# Etch rate and valley radius from the flattening of an oxide corrugation

We model a corrugated silicon dioxide surface in vapour HF as a solid that recedes at a uniform normal rate. From its peak-to-valley height $H(t)$ we infer the etch rate $v$ and the radius $\rho$ of the initial valleys, with their errors.

## Premises and data

The solid fills $z<h(x,t)$, and the profile is uniform along the third coordinate. The results hold under these premises:

1. The initial profile $h_0(x)$ is continuous and has period $L$. It vanishes at the valley bottoms $x=nL$, with $n$ an integer, and is positive elsewhere.
2. Etching starts at $t=0$ with constant normal rate $v$: at time $t$, all oxide within a distance $R=vt$ of the initial surface is gone. The layer is thick enough not to be etched through.
3. Up to a height $s$, each initial valley is a circular arc of radius $\rho>s$. Between the arcs $h_0\ge s$, with any shape. We take an assumed value $s$ = 80 nm.

The following readings were made for this exercise and are rounded as data are. The parameters inferred from them belong to the model.

| Reading $i$ | Time $t_i$ (s) | Height $H_i$ (nm) |
|---|---|---|
| 1 | 480 | 61.3 |
| 2 | 720 | 45.7 |
| 3 | 1080 | 32.6 |
| 4 | 1560 | 24.4 |
| 5 | 2160 | 17.9 |
| 6 | 2880 | 14.2 |

Each height has a random error of standard deviation $\sigma_H$ = 0.3 nm, rounding included. The period is $L$ = 400 nm with $\sigma_L$ = 2 nm. All heights share a calibration factor $1+\varepsilon$, with $\sigma_\varepsilon$ = 0.01. We take these errors as independent with zero mean, and the times as free of error.

## The late-time law

By premise 2, the surface is the lower envelope of circles of radius $R$ centred on the initial profile. For the shifted height $u=h+R$ this reads

$$u(x,t)=\min_{|x-y|\le R}\left[h_0(y)+R-\sqrt{R^2-(x-y)^2}\right].\tag{1}$$

Both $h_0(y)$ and $R-\sqrt{R^2-(x-y)^2}$ are non-negative, and both vanish for $x=y=nL$. The valley bottoms therefore stay at $u=0$, and $H=\max_x u$. The minimising point $y_*$, from which the surface at $x$ originates, obeys

$$h_0(y_*)\le u(x,t)\le H(t).\tag{2}$$

Take $|x|\le L/2\le R$. The trial point $y=0$ gives $u\le R-\sqrt{R^2-x^2}$, so $H\to0$ at late times. By (2) and premise 1, every $y_*$ then lies within a distance $\eta(t)$ of a valley bottom, with $\eta\to0$. Since $R-\sqrt{R^2-d^2}\ge d^2/(2R)$ for $|d|\le R$,

$$\frac{[\max(|x|-\eta,0)]^2}{2R}\le u\le R-\sqrt{R^2-x^2}.$$

Multiplied by $2R$, both bounds tend uniformly to $x^2$. To leading order the profile is thus a row of circular arcs of radius $vt$. They meet midway between the valleys in upward cusps, meaning corners where the slope jumps. Setting $x=L/2$ gives

$$H\simeq\frac{L^2}{8vt}\qquad(t\to\infty).\tag{3}$$

This limit uses premises 1 and 2 and contains neither the initial amplitude nor $\rho$.

## A relation that can be inverted

Premise 3 supplies the height at finite times. Once $H<s$, which all six readings satisfy, (2) places every $y_*$ inside a circular arc. On the arc around the origin write $y_*=\rho\sin\theta$, so that $h_0=\rho(1-\cos\theta)$ and $h_0'=\tan\theta$. The bracket in (1) is stationary when

$$\tan\theta=\frac{x-y_*}{\sqrt{R^2-(x-y_*)^2}},$$

that is, when $x-y_*=R\sin\theta$. With $r=\rho+vt$ we obtain $x=r\sin\theta$ and $u=r(1-\cos\theta)$, a circle of radius $r$. The nearest valley gives the lowest such circle, so the cusp is at $x=L/2$ and

$$H=r-\sqrt{r^2-L^2/4}.\tag{4}$$

Squaring $r-H=\sqrt{r^2-L^2/4}$ and solving for $r$ turns each reading into a radius:

$$r_i=\frac{L^2}{8H_i}+\frac{H_i}{2}=\rho+vt_i.\tag{5}$$

The radii lie on a straight line in time, with slope $v$ and intercept $\rho$.

## Fitting the line

We propagate errors to first order. Differentiating (5) gives

$$\delta r_i=-g_i\,\delta H_i+\frac{L}{4H_i}\,\delta L,\qquad g_i=\frac{L^2}{8H_i^2}-\frac12.\tag{6}$$

The random error of $r_i$ is $\sigma_i=g_i\sigma_H$. We therefore minimise $\chi^2=\sum_i w_i(r_i-\rho-vt_i)^2$ with weights $w_i=1/\sigma_i^2$. Define

$$W=\sum_i w_i,\qquad \bar t=\frac1W\sum_i w_it_i,\qquad S=\sum_i w_i(t_i-\bar t)^2.$$

Setting the derivatives of $\chi^2$ with respect to $v$ and $\rho$ to zero yields

$$v=\sum_i a_ir_i,\qquad a_i=\frac{w_i(t_i-\bar t)}{S},$$

$$\rho=\sum_i b_ir_i,\qquad b_i=\frac{w_i}{W}-\bar t\,a_i.$$

The data give $v$ = 0.4465 nm/s and $\rho$ = 142.1 nm. The last column below is (4) evaluated with these values.

| $i$ | $r_i$ (nm) | $\sigma_i$ (nm) | Fitted $H$ (nm) |
|---|---|---|---|
| 1 | 356.9 | 1.4 | 61.41 |
| 2 | 460.5 | 2.7 | 45.37 |
| 3 | 629.8 | 5.5 | 32.90 |
| 4 | 831.9 | 9.9 | 24.20 |
| 5 | 1126.3 | 18.6 | 18.23 |
| 6 | 1415.6 | 29.6 | 14.08 |

The minimum is $\chi^2$ = 4.2, against an expectation of 4 for six readings and two parameters. The fit is compatible with premise 3: $\rho$ exceeds $s$, and the arc's full width, $2\sqrt{2\rho s-s^2}$ = 256 nm, is less than $L$.

## How the errors carry through

A change in the weights acts on the fit through the residuals, which are themselves of first order in the errors. To first order we can therefore hold $a_i$ and $b_i$ fixed.

**Random errors.** Independent errors add in variance. Using $\sum_i w_i(t_i-\bar t)=0$,

$$\sigma_v^2=\sum_i\frac{a_i^2}{w_i}=\frac1S,\qquad \sigma_\rho^2=\sum_i\frac{b_i^2}{w_i}=\frac1W+\frac{\bar t^{\,2}}{S},$$

$$\operatorname{cov}(v,\rho)=\sum_i\frac{a_ib_i}{w_i}=-\frac{\bar t}{S}.$$

The correlation coefficient of these errors is -0.92: an overestimate of the rate tends to come with an underestimate of the radius.

**Shared errors.** An error in the period or in the height calibration moves all radii together. Calibration gives $\delta H_i=\varepsilon H_i$, and (5) and (6) give $-g_iH_i=r_i-L^2/(4H_i)$. Let $p$ stand for $v$ or $\rho$, and $c_i$ for the corresponding $a_i$ or $b_i$. Then

$$\delta p=\Lambda_p\frac{\delta L}{L}+(p-\Lambda_p)\,\varepsilon,\qquad \Lambda_p=\sum_i c_i\frac{L^2}{4H_i}.$$

Here $\Lambda_v/v$ = 2.08, so a relative error in the period is roughly doubled in the rate. The total variance is

$$\sigma_{p,\mathrm{tot}}^2=\sigma_p^2+\Lambda_p^2\frac{\sigma_L^2}{L^2}+(p-\Lambda_p)^2\sigma_\varepsilon^2.$$

| Source | Error of $v$ (nm/s) | Error of $\rho$ (nm) |
|---|---|---|
| Random height errors | 0.0051 | 3.2 |
| Period | 0.0046 | 1.0 |
| Height calibration | 0.0048 | 0.6 |
| Total | 0.0084 | 3.5 |

The result, with one standard deviation, is $v$ = (0.446 ± 0.008) nm/s and $\rho$ = (142 ± 3) nm. Repeating the series $N$ times divides the random part by $\sqrt N$ and leaves the shared part, which is 1.5 % of $v$.

## Consequences

**The late-time law alone gives a biased rate.** By (5), the rate read from (3) at a single time is

$$\frac{L^2}{8Ht}=v+\frac{\rho-H/2}{t}.$$

In the fitted model this exceeds $v$ by 52 % at the first time and by 11 % at the last.

The height $H$ is plotted against time on logarithmic axes, with the six readings and with (3) and (4) evaluated for $L$ = 400 nm and the fitted $v$ = 0.446 nm/s and $\rho$ = 142 nm. The readings follow (4), which holds below the arc height $s$. The late-time law, a straight line of slope $-1$, lies above them all and approaches (4) only slowly, so it can match a reading only with too large a rate.

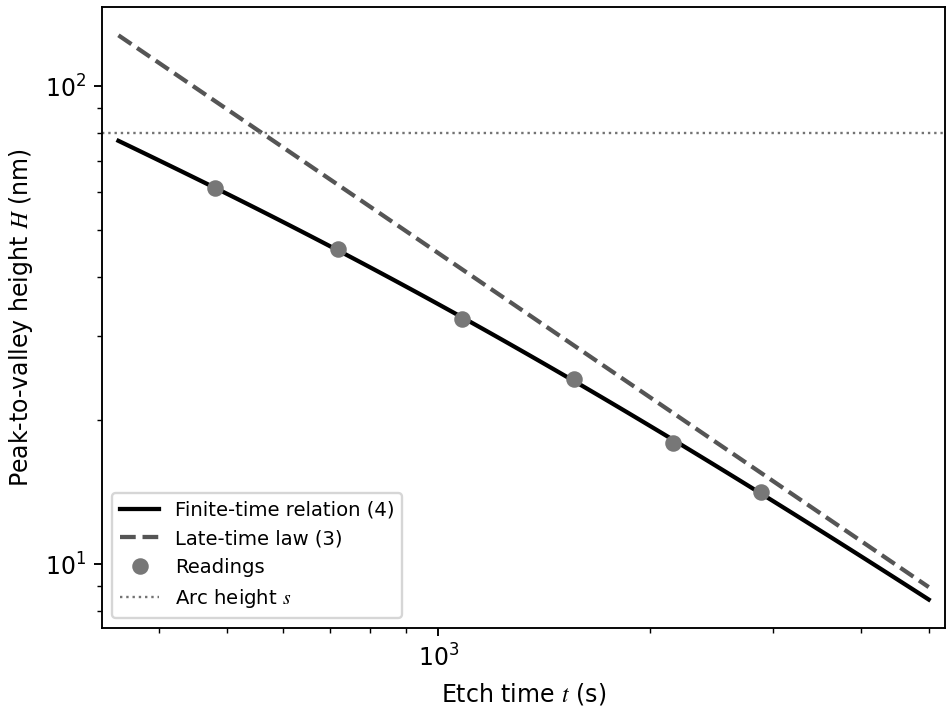

**Late radii have large errors.** At late times $g\simeq8r^2/L^2$, so at fixed $\sigma_H$ the error of a radius grows as $t^2$ and its weight falls as $t^{-4}$. The first reading supplies 72 % of $W$, and the last supplies 0.17 %.

**The initial amplitude cannot be recovered.** The cusp originates at $y_*=\rho L/(2r)$. From the first reading onward, the whole surface therefore descends from points within 80 nm of the initial valley bottoms. Any point with $h_0\ge s$ contributes at least $s$ to the bracket in (1) and cannot be the minimiser while $H<s$. Profiles with the same valleys and with ridges of any height above $s$ thus produce the same six heights.